# Correlated readings in the noise limit of film stress from a wafer scan

## Statement

A film on a wafer of thickness $h_s$ and biaxial modulus $M_s$ carries the force per width $f=\sigma_f h_f$, where $\sigma_f$ is the mean film stress and $h_f$ the film thickness. For a thin film, small deflection and uniform curvature, Stoney's relation reads

$$
f=\frac{M_s h_s^2}{6}\,(\kappa-\kappa_0).
$$

Here $\kappa=w''$ is the curvature of the height profile $w(x)$, and $\kappa_0$ is the curvature of the bare wafer, taken as known. With $w$ measured upward on the film side, tension counts as positive.

The scan has $N$ readings at spacing $d=L/N$, each in the middle of its own cell, so that the cells fill the length $L$. A least-squares fit with equal weights gives $\kappa$. If the errors of the readings are independent, with standard deviation $s_h$ for heights or $s_\theta$ for slopes, then for $N\gg1$

$$
V_h=\frac{720\,s_h^2}{N L^4},\qquad V_\theta=\frac{12\,s_\theta^2}{N L^2}
$$

are the variances of the fitted curvature.

The assumption examined here is independence. Let the errors instead have the correlation $e^{-|x_i-x_j|/\ell}$ with correlation length $\ell$, and set $y=d/(2\ell)$. The variances become $V_hF_h$ and $V_\theta F_\theta$, with

$$
F_h=\coth y-\frac{5}{2N\sinh^2 y}+O(N^{-2}),\qquad
F_\theta=\coth y-\frac{3}{2N\sinh^2 y}+O(N^{-2})
$$

at fixed $y$. The first correction is the factor $\coth y$. The second term comes from the ends of the scan. The standard deviation of $f$ from heights is

$$
s_f=\frac{M_s h_s^2}{6}\sqrt{V_hF_h}.
$$

For the model scan of a 300 mm wafer treated below, $F_h=$ 3.76, and the noise limit of the stress rises by a factor of 1.94.

## Where independence enters

Measure $x$ from the centre of the scan and fit $w=a+bx+\kappa x^2/2$. Define

$$
p_i=x_i^2-\frac1N\sum_j x_j^2 .
$$

The list $p_i$ is orthogonal to a constant by construction and to $x_i$ by symmetry. The fitted coefficient of $x^2$ is therefore $\sum_i p_iw_i/\sum_i p_i^2$, and the curvature is twice that. If the errors have covariance $C_{ij}$,

$$
\operatorname{Var}\hat\kappa=\frac{4\sum_{i,j}p_ip_jC_{ij}}{\left(\sum_i p_i^2\right)^2}.
$$

Independence enters at this point: it sets $C_{ij}=0$ for $i\neq j$ and leaves $4s_h^2/\sum_i p_i^2$. For large $N$ the remaining sum becomes an integral,

$$
\sum_i p_i^2\to\frac NL\int_{-L/2}^{L/2}\left(x^2-\frac{L^2}{12}\right)^2dx=\frac{NL^4}{180},
$$

which gives $V_h$.

For slopes the model is $w'=b+\kappa x$. The same steps hold with $p_i=x_i$ and without the factor 4. Then $\sum_i x_i^2\to NL^2/12$ gives $V_\theta$.

## Derivation of the correction

**Sum over lags.** Let $C_{ij}=s_h^2\rho_{|i-j|}$ with $\rho_0=1$. Collecting pairs with equal separation $k$ gives

$$
F=1+2\sum_{k=1}^{N-1}\rho_kA_k,\qquad
A_k=\frac{\sum_{i=1}^{N-k}p_ip_{i+k}}{\sum_{i=1}^{N}p_i^2}.
$$

The overlap $A_k$ tells how far the fit weights two readings $k$ steps apart alike.

**Overlap.** Put $u=k/N$ and measure length in units of $L$. The midpoints between reading $i$ and reading $i+k$ are the centres of $N-k$ cells that fill a length $1-u$. The midpoint rule then replaces the sums by integrals with an error of order $N^{-2}$. For heights,

$$
A(u)=180\int_{-1/2}^{1/2-u}\left(x^2-\tfrac1{12}\right)\left((x+u)^2-\tfrac1{12}\right)dx
=1-5u+10u^3-6u^5 .
$$

For slopes,

$$
A(u)=12\int_{-1/2}^{1/2-u}x(x+u)\,dx=1-3u+2u^3 .
$$

The linear terms arise at the ends of the scan, where a reading lacks a partner on one side.

**Summation.** For the exponential correlation, $\rho_k=r^k$ with $r=e^{-d/\ell}=e^{-2y}$. At fixed $r$ the sums converge, and extending them to infinity adds terms that are exponentially small in $N$. With

$$
\sum_{k\ge1}r^k=\frac{r}{1-r},\qquad \sum_{k\ge1}k\,r^k=\frac{r}{(1-r)^2},
$$

the height factor is

$$
F_h=\frac{1+r}{1-r}-\frac{10\,r}{N(1-r)^2}+O(N^{-2}).
$$

Since $(1+r)/(1-r)=\coth y$ and $r/(1-r)^2=1/(4\sinh^2y)$, this is the stated result. Replacing the coefficient 5 in $A(u)$ by 3 gives $F_\theta$. For $d\gg\ell$ the leading factor tends to $1+2r$ and then to 1, which restores the independent case.

## Size in a capacitive height scan

**Source of the correlation.** Let the probe move at speed $v$, and let its electronics act as a first-order low-pass filter with time constant $\tau$. White noise $n(t)$ at the input, with $\langle n(t)n(t')\rangle=S\,\delta(t-t')$, leaves the filter with covariance

$$
\frac{S}{\tau^2}\int_0^\infty e^{-t/\tau}e^{-(t+T)/\tau}\,dt=\frac{S}{2\tau}\,e^{-T/\tau}
$$

at time separation $T\ge0$. Hence $s_h^2=S/(2\tau)$, and the correlation length is $\ell=v\tau$.

The filter also acts on the profile. With its start-up transient taken as decayed before the first reading, a quadratic profile leaves it as

$$
\int_0^\infty\frac{e^{-z/\ell}}{\ell}\,w(x-z)\,dz=w(x)-\ell\,w'(x)+\ell^2\kappa .
$$

The added terms change the offset and the tilt. The coefficient of $x^2$ stays $\kappa/2$, so the filter correlates the errors without biasing the curvature.

**Inputs.** The scan is centred on the 300 mm wafer and has $L=$ 240 mm, $N=$ 120 and $v=$ 20 mm/s. The wafer is 0.775 mm thick and the film 100 nm. The assumed parameters of the model are a time constant of 0.2 s, a height noise $s_h$ of 100 nm after the filter, and a biaxial modulus of 180 GPa. These give $d=$ 2 mm, $\ell=$ 4 mm and $y=$ 0.250.

**Correction.** The leading factor is $\coth y=$ 4.08. The end term subtracts 0.326, which leaves $F_h=$ 3.76.

| Standard deviation | Independent errors | Correlated errors |
|---|---|---|
| curvature (1/m) | 4.25 × 10⁻⁶ | 8.24 × 10⁻⁶ |
| force per width $f$ (N/m) | 0.0766 | 0.149 |
| film stress (MPa) | 0.766 | 1.49 |

For the curvature, the 120 correlated readings are worth $N/F_h=$ 31.9 independent ones. If $\kappa_0$ comes from a separate scan with the same noise, independent of the first, the entries for force and stress grow by $\sqrt2$ and the ratio of the columns stays the same.

## What the correction changes in planning a scan

**More readings.** The formula for independent errors promises a variance that falls as $1/N$ without end. With $\ell$ and $L$ fixed and $N\to\infty$, the lag sum becomes an integral. With $\varepsilon=\ell/L$,

$$
\operatorname{Var}\hat\kappa\to\frac{720\,s_h^2}{L^4}\,J(\varepsilon),\qquad
J(\varepsilon)=2\int_0^1e^{-u/\varepsilon}\left(1-5u+10u^3-6u^5\right)du .
$$

For $\varepsilon\ll1$ the upper limit may be moved to infinity at a cost of order $e^{-1/\varepsilon}$, up to powers of $\varepsilon$. Then $J=2\varepsilon\left(1-5\varepsilon+O(\varepsilon^3)\right)$ and

$$
\operatorname{Var}\hat\kappa\to\frac{1440\,s_h^2\,\ell}{L^5}\left(1-5\varepsilon+O(\varepsilon^3)\right).
$$

The number of readings has dropped out. In the model scan, a continuous record in place of the 120 readings would lower the standard deviation of the stress by 1.2%.

How far can more readings lower the noise limit of the stress? The standard deviation of the film stress is plotted against $N$ for the wafer and film of the model scan, with $L=$ 240 mm, $\ell=$ 4 mm and $s_h=$ 100 nm held fixed. With independent errors it keeps falling, whereas with correlated errors it levels off at the value for a continuous record, 1.47 MPa.

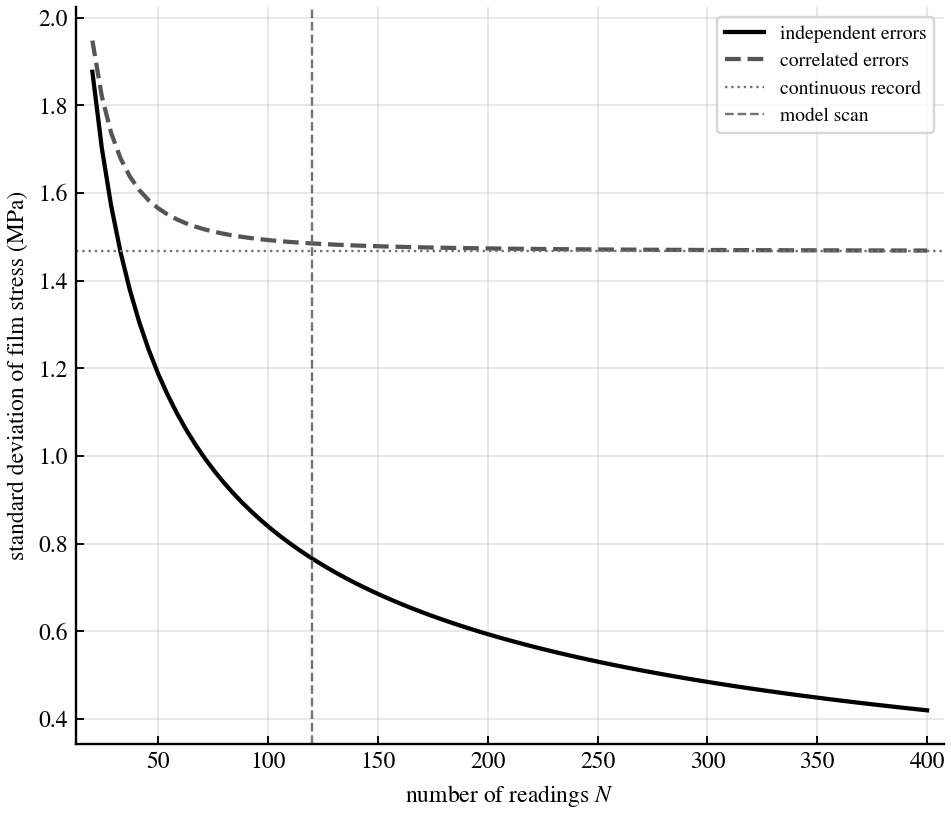

**Wider spacing.** To leading order the independent formula is short by one tenth of its own value when $2r/(1-r)=1/10$, that is, when $d=\ell\ln21$. Here this spacing is 12.2 mm. It makes the simple formula nearly right, but it does not make the stress more precise. At fixed $L$ and $\ell$, the leading variance is $y\coth y$ times that of the continuous record, and at this spacing the factor is 1.67.

**Heavier filtering.** Inserting $s_h^2=S/(2\tau)$ and $\ell=v\tau$ into the limit of dense readings gives

$$
\operatorname{Var}\hat\kappa\to\frac{720\,S\,v}{L^5}\left(1-5\varepsilon+O(\varepsilon^3)\right).
$$

The time constant cancels from the leading term. Doubling $\tau$ at fixed $S$ and $v$ lowers the height noise $s_h$ by 29%. With the start-up transient again excluded, the integral $J$ shows that the standard deviation of the curvature falls by 4.5%. The smoother trace thus overstates the gain in stress resolution if its readings are treated as independent. At fixed $S$, the leading term falls in proportion to the scan speed and as the fifth power of $1/L$.